**Premises and conventions.** Electrons of mass $m$, charge $-e$ and density $n$ fill a parabolic band at zero temperature. A uniform background neutralises them and has relative permittivity $\kappa$. The Hamiltonian is translation invariant, with pair interaction

$$v(q)=\frac{e^2}{\varepsilon_0\kappa q^2},\qquad q\neq0 .$$

For $\kappa=1$ in Gaussian units this is $4\pi e^2/q^2$. The derivation sets $\hbar=1$. The state is a normal isotropic Fermi liquid with $F_0^s>-1$. With particle frequency $\nu$ measured from the chemical potential, near the Fermi surface

$$G(k,\nu)=\frac{Z}{\nu-E_k+i0\,\mathrm{sgn}E_k}+\text{regular},\qquad E_k=v^*(k-k_F).$$

Here $v^*=k_F/m^*$, and $N^*=m^*k_F/\pi^2$ is the density of states for both spins. The "$\omega$-limit" takes $q/\omega\to0$, then $\omega\to0$; the "static limit" takes $\omega/q\to0$, then $q\to0$.

**Note 1. What is removed.** Let $I$ be the particle-hole irreducible vertex without the single line $v(q)$ that carries the whole transfer $q$. The exchange line $v(|\mathbf k-\mathbf k'|)$ carries another transfer and stays in $I$. The premise of Nozières and Luttinger is that $I$ is regular at small $(q,\omega)$.

Products below mean sums over spin, wave vector (per volume) and frequency ($\int d\nu/2\pi i$). Repulsion counts as positive. Let $K$ be the pair $GG$, $\lambda$ the column of ones (the bare density vertex), and

$$\tilde\Gamma=I+IK\tilde\Gamma,\quad \tilde\Lambda=\lambda+IK\tilde\Lambda,\quad \tilde\Lambda_L=\lambda^T+\lambda^TK\tilde\Gamma,\quad P=-\lambda^TK\tilde\Lambda .$$

These are the proper vertices and the proper polarisation.

**Note 2. Putting the line back.** The full kernel is $I+\lambda v\lambda^T$, so

$$(1-IK)\Gamma=I+\lambda v\,(\lambda^T+\lambda^TK\Gamma)
\;\Rightarrow\;\Gamma=\tilde\Gamma+\tilde\Lambda v\Lambda_L,\qquad \Lambda_L=\lambda^T+\lambda^TK\Gamma .$$

Inserting this $\Gamma$ into $\Lambda_L$ gives $\Lambda_L=\tilde\Lambda_L-Pv\Lambda_L$. Hence

$$\boxed{\Gamma=\tilde\Gamma+\tilde\Lambda\,\frac{v(q)}{\varepsilon(q,\omega)}\,\tilde\Lambda_L,\qquad \varepsilon=1+vP}$$

**Note 3. Where the two limits part.** Write $E_\pm$ for the energies at $\mathbf k\pm\mathbf q/2$ and $n_\pm$ for their occupations. The two poles in $GG$ lie on opposite sides of the real axis if one state is full and the other empty; otherwise the frequency integral of the pole product vanishes. Closing the contour gives

$$\int\frac{d\nu}{2\pi i}\,GG\Big|_{\rm poles}=Z^2\frac{n_--n_+}{\omega-(E_+-E_-)}\;\to\;Z^2r_{\mathbf k},\qquad r_{\mathbf k}=\delta(E_k)\frac{\mathbf v^*\!\cdot\mathbf q}{\omega-\mathbf v^*\!\cdot\mathbf q}.$$

Thus $K=\varphi+Z^2r$ with $\varphi$ regular. In the $\omega$-limit $r\to0$; in the static limit $r\to-\delta(E_k)$. Since $\tilde\Gamma^\omega=(1-I\varphi)^{-1}I$, multiplying the equations of Note 1 by $(1-I\varphi)^{-1}$ eliminates $I$:

$$\tilde\Gamma=\tilde\Gamma^\omega+\tilde\Gamma^\omega Z^2r\,\tilde\Gamma,\qquad
\tilde\Lambda=\tilde\Lambda^\omega+\tilde\Gamma^\omega Z^2r\,\tilde\Lambda .$$

The same algebra for the polarisation gives

$$-P=\lambda^T\varphi\tilde\Lambda^\omega+\tilde\Lambda_L^\omega Z^2r\,\tilde\Lambda .$$

**Note 4. Why $\tilde\Lambda^\omega=1/Z$.** At $q=0$ the Hamiltonian has no Coulomb line, so full and proper vertices coincide there. A uniform potential $U(t)$ is removed by the phase $\theta(t)$ with $\dot\theta=U$. To first order this phase changes $G^{-1}$ by $-U\Lambda$, with

$$\Lambda(q=0,\omega)=\frac{G^{-1}(k,\nu+\omega)-G^{-1}(k,\nu)}{\omega}\;\to\;\frac{\partial G^{-1}}{\partial\nu}=\frac1Z$$

at the Fermi surface. Regularity of $\varphi$ and $I$ carries this value to the $\omega$-limit, and the same argument fixes $\tilde\Lambda_L^\omega$. Particle number commutes with the Hamiltonian, so the density response at $q=0$, $\omega\neq0$ vanishes. Hence $\lambda^T\varphi\tilde\Lambda^\omega=0$ in the limit.

**Note 5. Why $Z^2\tilde\Gamma^\omega$ is Landau's $f$.** Put $u=Z\tilde\Lambda$ and $f=Z^2\tilde\Gamma^\omega$. Notes 3 and 4 become

$$u=1+f\,r\,u,\qquad P=-\sum_{\mathbf k\sigma}r_{\mathbf k}u_{\mathbf k}.$$

Landau's linearised kinetic equation reads

$$(\omega-\mathbf v^*\!\cdot\mathbf q)\,\delta n_{\mathbf k}=\mathbf v^*\!\cdot\mathbf q\,\delta(E_k)\,\delta\epsilon_{\mathbf k},\qquad \delta\epsilon=U+f\,\delta n .$$

With $\delta\epsilon=uU$ and $\delta n=ruU$ it is the same equation. Here $U$ includes the average Coulomb potential, because the line $v(q)$ has been taken out of $f$.

**Note 6. Static limit of the proper parts.** Split $f_{\sigma\sigma'}=f^s+\sigma\sigma'f^a$ and expand $N^*f^s=\sum_lF_l^sP_l(\cos\theta)$. The angular average of $P_l(\hat{\mathbf k}\cdot\hat{\mathbf k}'')P_l(\hat{\mathbf k}''\cdot\hat{\mathbf k}')$ over $\hat{\mathbf k}''$ is $P_l(\hat{\mathbf k}\cdot\hat{\mathbf k}')/(2l+1)$. With $r=-\delta(E_k)$, the coefficients of $N^*Z^2\tilde\Gamma$ are therefore

$$\tilde A_l^s=\frac{F_l^s}{1+F_l^s/(2l+1)} .$$

The density vertex is isotropic, so $u=1-F_0^su$. Hence

$$u=\frac1{1+F_0^s},\qquad P=\frac{N^*}{1+F_0^s},\qquad
\varepsilon(q,0)\to1+\frac{e^2N^*}{\varepsilon_0\kappa q^2(1+F_0^s)} .$$

**Note 7. The static amplitude.** As $q\to0$, $v\to\infty$ and $v/\varepsilon\to1/P=(1+F_0^s)/N^*$. The line term of Note 2, multiplied by $N^*Z^2$, is $N^*u^2v/\varepsilon$. It depends on neither angle nor spin, so it enters the $l=0$ symmetric channel alone:

$$\boxed{A_0^s=\frac{F_0^s}{1+F_0^s}+\frac{1}{1+F_0^s}=1}$$

As a check, put $w=N^*v$ and keep the line inside the interaction. The amplitude is then $(F_0^s+w)/(1+F_0^s+w)$, which also tends to 1 as $w\to\infty$.

$F_0^s$ is varied in the plot of the proper part, the line part and their sum $A_0^s$ in the static limit; no other parameter enters. The proper part rises from negative to positive values while the line part falls by the same amount, so the sum stays at 1 throughout.

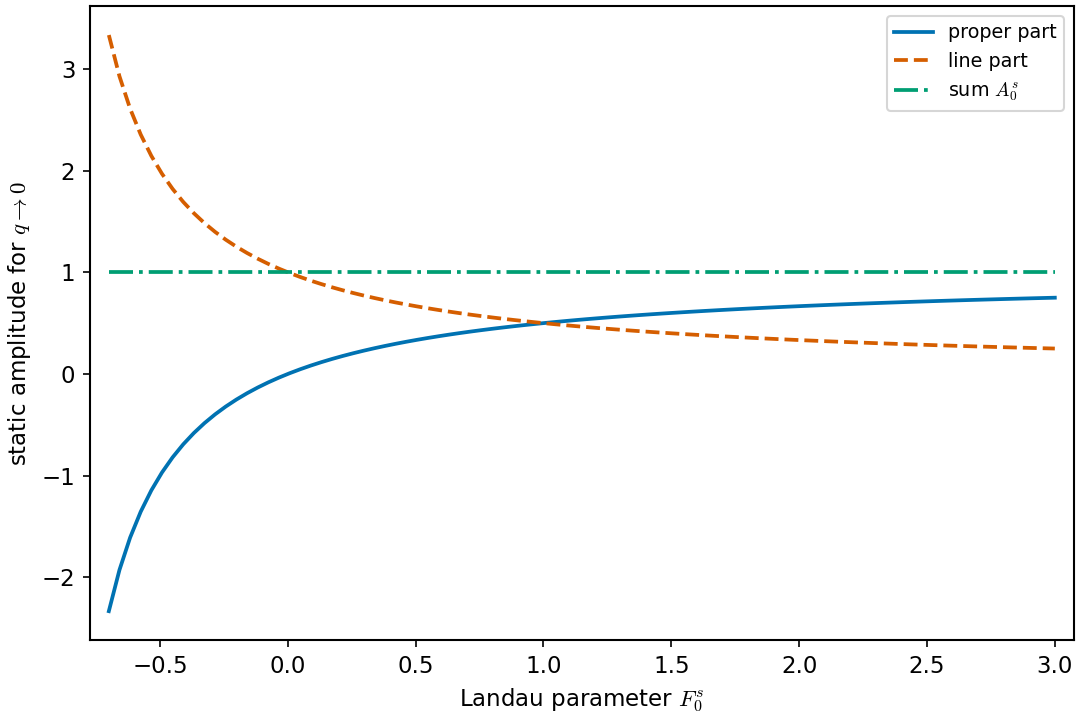

**Note 8. The plasma frequency needs no low-frequency expansion.** Take $q\to0$ at fixed $\omega\neq0$, with the proper current response continuous in this limit. Pair forces cancel in the total momentum, so a total potential energy $U$ drives the number current density $\mathbf j$ by $-i\omega m\,\mathbf j=-i\mathbf q\,nU$. Continuity, $\omega\,\delta n=\mathbf q\cdot\mathbf j$, then gives

$$P=-\frac{\delta n}{U}=-\frac{nq^2}{m\omega^2},\qquad
\varepsilon(0,\omega)=1-\frac{\omega_p^2}{\omega^2},\qquad
\boxed{\omega_p^2=\frac{ne^2}{\varepsilon_0\kappa m}}$$

The mass is $m$, not $m^*$. To see how Landau's parameters combine, expand Note 5 to second order in $x=(v^*q/\omega)\cos\theta$, where $r=\delta(E_k)(x+x^2+\dots)$:

$$P=-N^*\frac{v^{*2}q^2}{3\omega^2}\Big(1+\frac{F_1^s}3\Big)=-\frac{nq^2}{m^*\omega^2}\Big(1+\frac{F_1^s}3\Big),$$

since $N^*v^{*2}/3=n/m^*$. Equating the coefficients of $q^2/\omega^2$ as $\omega\to0$ yields $m^*/m=1+F_1^s/3$.

**Note 9. Why the full vertex cannot define $f$.** In the $\omega$-limit the line term, multiplied by $Z^2$, behaves as

$$\frac{v}{\varepsilon}\to-\frac{v\,\omega^2}{\omega_p^2}=-\frac{m\omega^2}{nq^2}\to-\infty .$$

So $\Gamma^\omega$ does not exist, while $\tilde\Gamma^\omega$ does.

**Illustration: degenerate indium tin oxide as a model.** All inputs are assumed: $n=$ 5 × 10²⁰ cm⁻³, $m/m_e=$ 0.35, $\kappa=$ 4, $F_0^s=$ −0.25 and $F_1^s=$ −0.1. The premises above are applied to this model, with $\hbar$ restored.

- The Fermi wave vector is $k_F=(3\pi^2n)^{1/3}=$ 2.46 nm⁻¹.
- The effective mass is $m^*=m(1+F_1^s/3)=$ 0.338 $m_e$.
- The density of states is $N^*=m^*k_F/(\pi^2\hbar^2)=$ 1.10 eV⁻¹ nm⁻³.
- In the static limit $\varepsilon(q,0)\to1+q_s^2/q^2$, with $q_s=$ 2.58 nm⁻¹.
- The proper part of the amplitude is −0.333 and the line part is 1.33; their sum is $A_0^s=$ 1.00.
- The corresponding interaction is $A_0^s/N^*=$ 0.905 eV nm³.
- The plasmon energy is $\hbar\omega_p=$ 0.702 eV.

The plasmon energy exceeds $\hbar^2k_F^2/2m=$ 0.656 eV. The pole therefore lies outside the limit $\omega\to0$ used for the Landau expansion, and it is the force equation of Note 8 that fixes $\omega_p$.